Appendix: Retaining-ring pressure for zero line load at the wafer edge

Problem

An oxide-coated wafer of diameter D = 300 mm is polished inside a retaining ring. The gap between wafer and ring is g = 0.5 mm and the ring is b = 25 mm wide. The pressure under the wafer, away from its edge, is p_w = 20 kPa. The pad is a model with assumed Winkler stiffness k = 1.0 N/mm³ and assumed shear stiffness T = 0.64 N/mm.

Find
(a) the interior ring pressure p_r at which the wafer edge carries no line load;
(b) the line load on the wafer edge if p_r is set equal to p_w instead;
(c) the mean ring pressure, total ring load divided by ring area, that corresponds to (a).

Premises and conventions

Wafer and ring are rigid, flat and held parallel to the pad. Contact is frictionless, and slurry pressure is left out. The gap is uniform, and the edges are treated as straight. The pad surface is free in the gap and outside the ring, where the pad extends far beyond the ring. The coordinate x runs outward from the wafer edge at x = 0 to the inner ring edge at x = g. The indentation u(x) is positive downward, and pressures and line loads are positive when they press on the pad.

Solution

1. Pad equation. Vertical balance of a pad strip under an applied pressure q gives

q = k u − T u″.

Under a flat rigid body u is constant, so u″ = 0 and the interior pressures are

p_w = k u_w,  p_r = k u_r.

In the gap q = 0, hence

u″ = u/L²,  L = √(T/k).

With the assumed stiffnesses, L = √[(0.64 N/mm)/(1.0 N/mm³)] = 0.800 mm, and g/L = 0.625.

2. Shape of the pad in the gap. The surface is continuous, so u(0) = u_w and u(g) = u_r. The solution is

u(x) = [u_w sinh((g − x)/L) + u_r sinh(x/L)] / sinh(g/L).

3. Line load on the wafer edge. Integrating the pad equation across x = 0 leaves the jump in slope. The slope is zero under the wafer, so the line load is

f_w = −T u′(0⁺) = (T/L) [u_w cosh(g/L) − u_r] / sinh(g/L).

Since T/L = kL, this becomes

f_w = L [p_w cosh(g/L) − p_r] / sinh(g/L).

4. Part (a). Setting f_w = 0 gives

p_r/p_w = cosh(g/L).

The ratio is 1.202, and

p_r = 20 kPa × 1.202 = 24.0 kPa.

The indentations are u_w = p_w/k = 20 µm and u_r = p_r/k = 24.0 µm. The ring therefore sits 4.04 µm deeper than the wafer, and the pad leaves the wafer edge with zero slope.

A higher ring pressure would make f_w negative. A wafer without adhesion cannot pull the pad upward, so the pad would then separate from the wafer near its edge. The pressure found here is thus the highest one that keeps the whole wafer face in contact.

5. Part (b). For p_r = p_w the identity (cosh z − 1)/sinh z = tanh(z/2) gives

f_w = p_w L tanh(g/(2L)) = 4.84 N/m.

Equal interior pressures therefore leave a concentrated load on the wafer edge.

Steps 4 and 5 differ in the shape of the pad in the gap, plotted here as the height −u from the wafer edge to the inner ring edge, for p_w = 20 kPa, g = 0.5 mm and L = 0.800 mm. With the ring pressure of part (a) the pad leaves the wafer edge level with the wafer face and descends to the deeper ring. With equal pressures it rises from the wafer edge at a finite slope, which is the slope that gives the line load f_w.

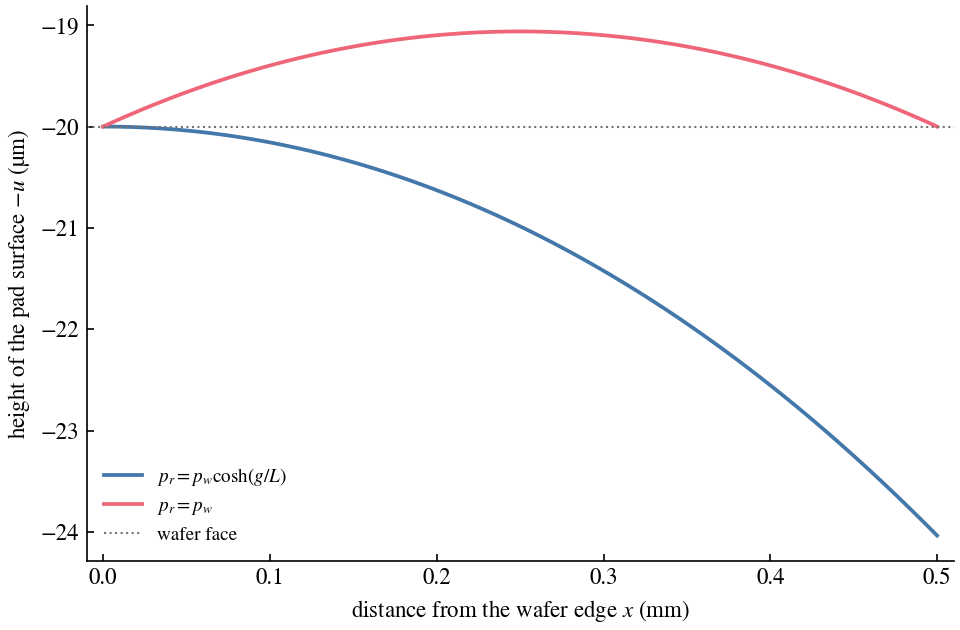

6. Part (c). At the pressure of part (a), u = u_w cosh(x/L) in the gap. The inner ring edge carries

f_i = T u′(g⁻) = p_w L sinh(g/L) = 10.7 N/m.

Outside the ring the indentation decays from u_r as exp(−s/L), where s is the distance from the outer edge. That edge carries

f_o = T u_r/L = p_r L = 19.2 N/m.

Per unit length of ring, the total load is p_r b + f_i + f_o. The mean ring pressure is

p_mean = p_r + (f_i + f_o)/b = 25.2 kPa.

This value, rather than p_r, gives the total ring load when multiplied by the ring area.

7. Check of the straight-edge premise. For a circular wafer of radius R = D/2, the gap equation is u″ + u′/r = u/L², with r the distance from the wafer centre. Let ρ = R/L. The solution with u(R) = u_w and u′(R) = 0 is

u(r) = u_w ρ [K₁(ρ) I₀(r/L) + I₁(ρ) K₀(r/L)],

where I and K are modified Bessel functions. Evaluated at r = R + g, it gives p_r/p_w = 1.2015, against 1.2018 for straight edges. Curvature lowers the required ratio by 0.019 %.

Results for the model pad

(a) p_r = 24.0 kPa
(b) f_w = 4.84 N/m at equal interior pressures
(c) p_mean = 25.2 kPa

With the ring set as in (a), the contact pressure equals p_w right up to the wafer edge. If removal follows Preston's law with a constant coefficient and the relative speed is uniform, the oxide removal rate is then uniform over the wafer.